\section*{Why does a channel in a Au--Au bond close exponentially when creep is nonlinear?}

I press two gold pads together at 300~$^\circ$C, and a long empty channel is left in the bond plane. Suppose that the metal creeps in a uniaxial test at the rate $\dot\varepsilon=A\sigma^n$, and that the channel is a cylinder of radius $a$ in a large body under a pressure $P$. The statement I want to understand is
\begin{equation}\label{eq:claim}
-\frac{1}{a}\frac{da}{dt}=\frac{\sqrt3}{2}\,A\left(\frac{\sqrt3\,P}{n}\right)^{n},
\end{equation}
so that the radius decays exponentially. How can a nonlinear flow law give a linear equation for $a$? Where do the factors $\sqrt3$ and the $n$ in the denominator come from? What is the smallest model that gives this formula, and how large does the body have to be?

\section*{Answer}

The smallest model has one mode, the radial flow that conserves volume, and one unknown, its amplitude. I solve it in closed form, add a second mode to see whether anything changes, and then compare with the full equations of the creeping body. The same model gives the size that the body needs and the closure times.

\subsection*{Premises and conventions}

Treat the two pads as one homogeneous, isotropic and incompressible body: outside the channel the bond plane neither opens nor slides. In cylindrical coordinates $(r,\theta,z)$ the body fills $a\le r\le b$. The wall $r=a$ is free of traction, because the channel is empty. The surface $r=b$ carries a uniform normal pressure $P>0$, so $P$ acts from all sides in the cross-section. ``Long'' means plane strain: there is no velocity along $z$, and nothing depends on $z$. ``Large'' means the limit in which the void fraction $f=a^2/b^2$ tends to zero.

All deformation is steady creep. The model has no elastic strain, no inertia and no diffusion along the wall, and it has no surface energy until the last section. Pressure and temperature are constant, and so are $A>0$ and $n\ge1$. Tensile stress counts as positive, and repeated indices are summed.

A uniaxial law needs a rule for other states of stress, and I take the von Mises rule. Let $D_{ij}=(\partial_i v_j+\partial_j v_i)/2$ be the strain rate of the velocity field $\mathbf v$, and let $s_{ij}$ be the traceless part of the stress $\sigma_{ij}$. Then
\begin{equation}\label{eq:flow}
D_{ij}=\frac32 A\,\sigma_e^{\,n-1}s_{ij},\qquad
\sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}},\qquad
\dot\varepsilon_e=\sqrt{\tfrac23 D_{ij}D_{ij}} .
\end{equation}
Contracting the first equation with itself gives $\dot\varepsilon_e=A\sigma_e^n$. Under a uniaxial tension $\sigma$ the axial component of $s_{ij}$ is $2\sigma/3$ and $\sigma_e=\sigma$, so the axial strain rate is $A\sigma^n$. The constant $A$ is therefore the one in your question.

The power dissipated per volume is $s_{ij}D_{ij}=\sigma_e\dot\varepsilon_e$. The flow law, solved for the stress, is the derivative of a potential:
\begin{equation}\label{eq:U}
U=\frac{n}{n+1}A^{-1/n}\dot\varepsilon_e^{\,1+1/n},\qquad
\frac{\partial U}{\partial D_{ij}}=\frac{2\sigma_e}{3\dot\varepsilon_e}D_{ij}=s_{ij}.
\end{equation}
Thus $U$ is $n/(n+1)$ times the dissipation. For any incompressible plane flow define, per unit length of channel,
\begin{equation}\label{eq:Phi}
\Phi[\mathbf v]=\int U\,dS+P\oint_{r=b}v_r\,dl ,
\end{equation}
where the first integral covers the cross-section. The second term is minus the power delivered by the pressure. A model with a few modes consists of choosing a few velocity fields and minimising $\Phi$ over their amplitudes. I prove below that the solution of the full problem is the minimum of $\Phi$ over all such flows.

\subsection*{The model with one mode}

Take a radial flow that is independent of $\theta$. Incompressibility requires the same volume per time to cross every circle around the axis, so $rv_r$ is independent of $r$. With $v_r=da/dt$ at the wall,
\begin{equation}\label{eq:mode}
v_r=-k\,\frac{a^2}{r},\qquad k=-\frac1a\frac{da}{dt}.
\end{equation}
The amplitude $k$ is the closure rate that we want. The strain rates are
\begin{equation}\label{eq:rates}
D_{rr}=\frac{dv_r}{dr}=k\frac{a^2}{r^2},\qquad
D_{\theta\theta}=\frac{v_r}{r}=-k\frac{a^2}{r^2},\qquad
\dot\varepsilon_e=\frac{2|k|}{\sqrt3}\frac{a^2}{r^2},
\end{equation}
and the other components vanish. For $k>0$ each element is stretched radially and shortened around the circumference at the same rate.

The pressure delivers the power $2\pi b\,P\,ka^2/b=2\pi a^2Pk$. A negative $k$ makes both terms of $\Phi$ positive, whereas $\Phi=0$ at rest, so we can restrict the search to $k\ge0$. The dissipation per length is
\begin{equation}\label{eq:W}
W=A^{-1/n}\left(\frac{2k}{\sqrt3}\right)^{1+1/n}2\pi a^2
\int_a^b\left(\frac ar\right)^{2/n}\frac{dr}{r}.
\end{equation}
The remaining integral is elementary:
\begin{equation}\label{eq:int}
\int_a^b\left(\frac ar\right)^{2/n}\frac{dr}{r}=\frac n2\,g,\qquad g=1-f^{1/n}.
\end{equation}
The whole model is now one function of one variable,
\begin{equation}\label{eq:Phik}
\Phi(k)=2\pi a^2\left[\frac{n}{n+1}\,\frac{ng}{\sqrt3}\,k\left(\frac{2k}{\sqrt3\,A}\right)^{1/n}-Pk\right].
\end{equation}
It starts from zero with a negative slope and is strictly convex, and its first term grows faster than $k$. It therefore has a single minimum, located where $d\Phi/dk=0$:
\begin{equation}\label{eq:balance}
P=\frac{ng}{\sqrt3}\left(\frac{2k}{\sqrt3\,A}\right)^{1/n}.
\end{equation}
Multiplied by $2\pi a^2k$, this says that the power delivered equals the dissipation $W$. Solving for the amplitude gives
\begin{equation}\label{eq:k}
k=\frac{k_\infty}{\left(1-f^{1/n}\right)^{n}},\qquad
k_\infty=\frac{\sqrt3}{2}\,A\left(\frac{\sqrt3\,P}{n}\right)^{n}.
\end{equation}
For $f\to0$ this is Eq.~\eqref{eq:claim}. Since $k_\infty$ does not contain $a$, a channel of initial radius $a_0$ in a large body follows
\begin{equation}\label{eq:exp}
a(t)=a_0\,e^{-k_\infty t}.
\end{equation}

The reason for the exponential can be read from Eq.~\eqref{eq:Phik}. Dissipation and delivered power both scale with the area $a^2$, which drops out of the minimisation. In a large body the radius is the sole length of the problem, so a half-closed channel is a scaled copy of the original under the same pressure, and it loses the same fraction of its radius per time. The nonlinearity of the flow law appears in the dependence on pressure, $k_\infty\propto P^n$.

\subsection*{A second mode gets zero amplitude}

The channel might conceivably lower $\Phi$ by flattening as it shrinks. To test this, add a mode of amplitude $q$ that turns the circle into an oval:
\begin{equation}\label{eq:two}
v_r=-\frac{a^2}{r}\,(k+q\cos2\theta),\qquad v_\theta=0 .
\end{equation}
This flow is incompressible too, because $rv_r$ is still independent of $r$. Its strain rates are $D_{rr}=-D_{\theta\theta}=(a^2/r^2)(k+q\cos2\theta)$ and $D_{r\theta}=(a^2/r^2)\,q\sin2\theta$, which combine to
\begin{equation}
\dot\varepsilon_e=\frac{2}{\sqrt3}\frac{a^2}{r^2}\left|k+qe^{2i\theta}\right|.
\end{equation}
The pressure does no work on the new mode, since $\cos2\theta$ averages to zero. The radial dependence is unchanged, so the first term of Eq.~\eqref{eq:Phik} is multiplied by an angular average $M$. Put $\rho=q/k$ and $\nu=(n+1)/(2n)$. For $|\rho|<1$, expand the two factors below in binomial series; products of unequal orders average to zero, and
\begin{equation}\label{eq:M}
M=\frac1{2\pi}\int_0^{2\pi}(1+\rho e^{2i\theta})^{\nu}(1+\rho e^{-2i\theta})^{\nu}\,d\theta
=\sum_{j=0}^\infty\binom{\nu}{j}^{2}\rho^{2j}.
\end{equation}
The series begins $1+\nu^2\rho^2$ and has no negative term. For example, $n=3$ and $\rho=1/2$ give $M=$ 1.112. The oval mode raises the dissipation and gains no power. In this range the minimum thus lies at $q=0$, with $k$ again given by Eq.~\eqref{eq:k}.

\subsection*{Comparison with the full problem}

The general statement concerns a body that obeys the flow law and mechanical equilibrium at every point. We must therefore find a stress field that belongs to the flow \eqref{eq:mode}, is in equilibrium, and meets both boundary conditions.

Equations \eqref{eq:flow} and \eqref{eq:rates} fix the traceless part of the stress:
\begin{equation}\label{eq:dev}
s_{rr}=-s_{\theta\theta}=\frac{\sigma_e}{\sqrt3},\qquad s_{zz}=0,\qquad
\sigma_e=\sigma_a\left(\frac ar\right)^{2/n},
\end{equation}
where $\sigma_a=[2k/(\sqrt3A)]^{1/n}$ is the effective stress at the wall. The mean stress is left free by incompressibility and is determined by equilibrium. With no shear stresses and no dependence on $\theta$ or $z$, the condition that remains is the radial one,
\begin{equation}\label{eq:equil}
\frac{d\sigma_{rr}}{dr}=\frac{\sigma_{\theta\theta}-\sigma_{rr}}{r}
=-\frac{2}{\sqrt3}\,\frac{\sigma_a}{r}\left(\frac ar\right)^{2/n}.
\end{equation}
Integrate from $\sigma_{rr}(a)=0$ to $\sigma_{rr}(b)=-P$ with the help of Eq.~\eqref{eq:int}:
\begin{equation}\label{eq:wall}
P=\frac{2}{\sqrt3}\cdot\frac n2\,g\,\sigma_a,\qquad
\sigma_a=\frac{\sqrt3\,P}{ng}.
\end{equation}
This is Eq.~\eqref{eq:balance}, now obtained without a minimisation. With the abbreviation $x=(a/r)^{2/n}$ the stresses are
\begin{equation}\label{eq:stress}
\begin{aligned}
\sigma_{rr}&=-\frac Pg\,(1-x),\\
\sigma_{\theta\theta}&=-\frac Pg\left[1-\left(1-\frac2n\right)x\right],\\
\sigma_{zz}&=-\frac Pg\left[1-\left(1-\frac1n\right)x\right].
\end{aligned}
\end{equation}
In a large body all three tend to $-P$ far from the channel, so the remote stress is hydrostatic. At the wall of that body the hoop stress is $-2P/n$ and the axial stress is $-P/n$.

It remains to exclude other flows. Add to this solution any incompressible plane flow $\delta\mathbf v$, with strain rate $\delta D_{ij}$. The potential $U$ is a norm of $D_{ij}$ raised to a power above one, so it is strictly convex and lies above its tangent:
\begin{equation}\label{eq:convex}
U(D+\delta D)\ge U(D)+s_{ij}\,\delta D_{ij}.
\end{equation}
Because $\delta D_{ij}$ is traceless, $s_{ij}$ may be replaced by $\sigma_{ij}$ in the last term. The divergence theorem, with equilibrium and the two boundary conditions, then gives
\begin{equation}
\int s_{ij}\,\delta D_{ij}\,dS=-P\oint_{r=b}\delta v_r\,dl .
\end{equation}
This cancels the change in the second term of Eq.~\eqref{eq:Phi}, and hence $\Phi[\mathbf v+\delta\mathbf v]\ge\Phi[\mathbf v]$. Equality requires $\delta D_{ij}=0$, which is a rigid motion. Any other solution of the field equations would minimise $\Phi$ by the same argument, so it would have the same strain rates. Under the stated premises the one-mode model is therefore exact, and a circular channel stays circular.

The factors you asked about can now be traced. The prefactor $\sqrt3/2$ converts the effective strain rate at the wall, $A\sigma_a^n$, into the hoop rate $k$. The $\sqrt3$ inside the bracket comes from the plane-strain relation $\sigma_{rr}-\sigma_{\theta\theta}=2\sigma_e/\sqrt3$. The $n$ comes from the integral \eqref{eq:int}: the effective stress falls as $r^{-2/n}$, so for larger $n$ more distant material shares the load, and the wall carries less of it.

\subsection*{How large is large?}

The same integral tells us where the power goes. In a large body the fraction of $W$ dissipated inside the radius $r$ is $1-(a/r)^{2/n}$, so half of it is dissipated beyond $r_{1/2}=2^{n/2}a$. By Eq.~\eqref{eq:k}, a finite body closes its channel faster than a large one. The rate exceeds $k_\infty$ by at most a fraction $\delta$ if
\begin{equation}\label{eq:bmin}
b\ge b_{\min}=a\left[1-(1+\delta)^{-1/n}\right]^{-n/2}.
\end{equation}
The table lists these quantities for three exponents and a tolerance $\delta=$ 0.1. The middle three columns refer to the large body.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\sigma_a/P$ & $k_\infty/(AP^n)$ & $r_{1/2}/a$ & $b_{\min}/a$\\
\hline
1 & 1.73 & 1.50 & 1.41 & 3.32\\
3 & 0.577 & 0.167 & 2.83 & 181\\
5 & 0.346 & 0.00432 & 5.66 & 2.04 × 10⁴
\end{tabular}
\end{center}

The quantity that has to be small is $f^{1/n}$. At this tolerance a body of ten channel radii counts as large for $n=1$, while for $n=3$ it needs more than a hundred.

\subsection*{Numbers for a model bond}

For the pads at 300~$^\circ$C I take a model metal with assumed creep parameters: $n=$ 3 and $A=\dot\varepsilon_0/\sigma_0^n$, with an assumed rate $\dot\varepsilon_0=$ 0.001~s$^{-1}$ at an assumed stress $\sigma_0=$ 50~MPa. The temperature enters through these parameters, and the results belong to the model, not to measured gold. Let $P=$ 100~MPa and $a_0=$ 500~nm.

For $n=3$ the large-body rate reduces to
\begin{equation}
k_\infty=\frac{AP^3}{6}.
\end{equation}
The effective stress at the wall is 57.7~MPa throughout the closure. The time constant is $1/k_\infty=$ 750~s, the wall starts inward at 0.667~nm/s, and the radius halves every 520~s.

Inverting Eqs.~\eqref{eq:k} and \eqref{eq:exp} gives the pressure that shrinks the channel to a radius $a_1$ within a bonding time $t_b$:
\begin{equation}\label{eq:Preq}
P=\frac{n}{\sqrt3}\left[\frac{2\ln(a_0/a_1)}{\sqrt3\,A\,t_b}\right]^{1/n}.
\end{equation}
To reach 50~nm in 600~s, the model needs 142~MPa.

Now give the channel a finite surrounding tube of initial outer radius $b_0=$ 5000~nm, so that the initial void fraction is $f_0=$ 0.010. Its initial closure rate is 2.07 times $k_\infty$. The metal keeps its volume, so $b^2-a^2$ is constant, and differentiating $f=a^2/b^2$ gives
\begin{equation}\label{eq:fdot}
\frac{df}{dt}=-2kf(1-f)=-2k_\infty\frac{f(1-f)}{\left(1-f^{1/n}\right)^n}.
\end{equation}
For $n=3$ substitute $u=f^{1/3}$ and use $1-u^3=(1-u)(1+u+u^2)$. The variables separate:
\begin{equation}
k_\infty\,dt=-\frac32\left(\frac1u-\frac{3}{1+u+u^2}\right)du .
\end{equation}
With $u_0=f_0^{1/3}$ the integral is
\begin{equation}\label{eq:time}
k_\infty t=\frac32\ln\frac{u_0}{u}
-3\sqrt3\left[\arctan\frac{2u_0+1}{\sqrt3}-\arctan\frac{2u+1}{\sqrt3}\right].
\end{equation}
A radius $a$ corresponds to $u^3=a^2/(a^2+b_0^2-a_0^2)$. The times needed to reach three radii are as follows.

\begin{center}
\begin{tabular}{ccc}
radius (nm) & large body (s) & finite tube (s)\\
\hline
250 & 520 & 295\\
100 & 1210 & 793\\
50 & 1730 & 1230
\end{tabular}
\end{center}

As the channel shrinks, the tube becomes a large body for it. For $u\to0$ we have $a/a_0\to\sqrt{1-f_0}\,(u/u_0)^{3/2}$, and Eq.~\eqref{eq:time} turns into
\begin{equation}\label{eq:late}
a\to Q\,a_0\,e^{-k_\infty t},\qquad
Q=\sqrt{1-f_0}\,\exp\left[-3\sqrt3\left(\arctan\frac{2u_0+1}{\sqrt3}-\frac\pi6\right)\right].
\end{equation}
The late decay thus has the rate of Eq.~\eqref{eq:claim}, and the finite size survives in the prefactor, here $Q=$ 0.418. The lead of the tube over the large body grows toward $-\ln Q/k_\infty=$ 654~s.

\subsection*{Does the channel ever vanish?}

By Eq.~\eqref{eq:exp} the radius stays positive at every finite time. This followed from the absence of a second length, and a surface energy supplies one. Give the wall of the channel in the large body a constant energy $\gamma$ per area. The surface energy per length changes at the rate $2\pi\gamma\,da/dt=-2\pi\gamma ak$. Adding this term to Eq.~\eqref{eq:Phik} replaces $P$ by $P+\gamma/a$, so that
\begin{equation}\label{eq:cap}
-\frac1a\frac{da}{dt}=k_\infty\left(1+\frac{\ell}{a}\right)^n,\qquad \ell=\frac\gamma P .
\end{equation}
With $y=a/(a+\ell)$ this becomes $k_\infty\,dt=-y^{n-1}dy/(1-y)$, which is integrable down to $y=0$. For $n=3$ the channel vanishes at the time $t_c$ given by
\begin{equation}\label{eq:tc}
k_\infty t_c=-\ln(1-y_0)-y_0-\frac{y_0^2}{2},\qquad y_0=\frac{a_0}{a_0+\ell}.
\end{equation}
An assumed $\gamma=$ 1~J/m$^2$ gives $\ell=$ 10~nm. The closure rate of the model is then 1.06 times $k_\infty$ at the start and 1.73 times $k_\infty$ at a radius of 50~nm, and the channel vanishes after 1850~s.

Equation~\eqref{eq:claim} is thus the common limit of Eqs.~\eqref{eq:k} and \eqref{eq:cap} for $(a/b)^{2/n}\to0$ and $\gamma/(Pa)\to0$. In that limit an empty circular channel in an incompressible von Mises power-law solid, in plane strain at constant pressure and temperature, shrinks exponentially at the rate $k_\infty$.

The exponential is the straight line in the logarithmic plot of radius against time, drawn for the model bond with $n=$ 3, $P=$ 100~MPa and $a_0=$ 500~nm. Finite size changes the slope early: the tube with $b_0=$ 5000~nm closes faster at first and then approaches the parallel line of Eq.~\eqref{eq:late}. Surface energy changes it late: with $\gamma=$ 1~J/m$^2$ the curve for the large body stays near the straight line at first, then bends down as $a$ approaches $\ell=$ 10~nm, and the channel vanishes at $t_c=$ 1850~s.

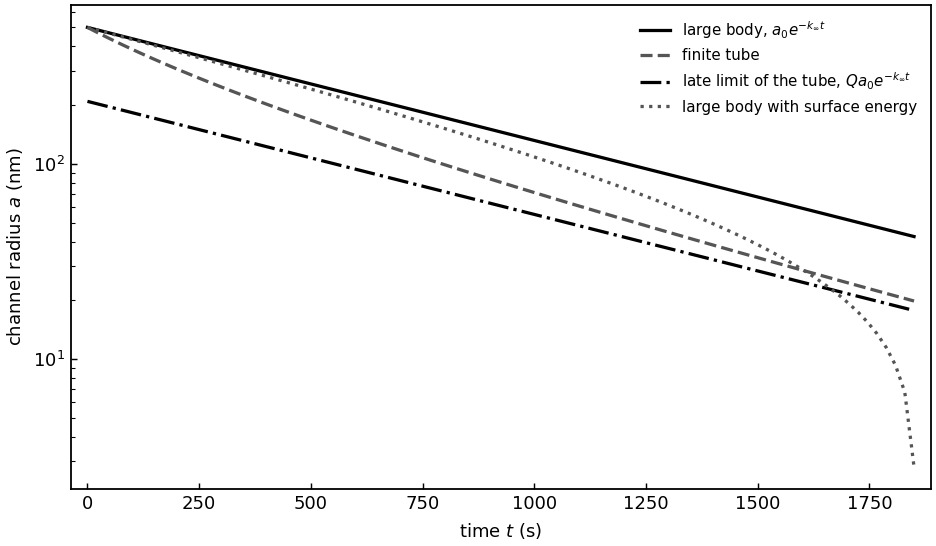

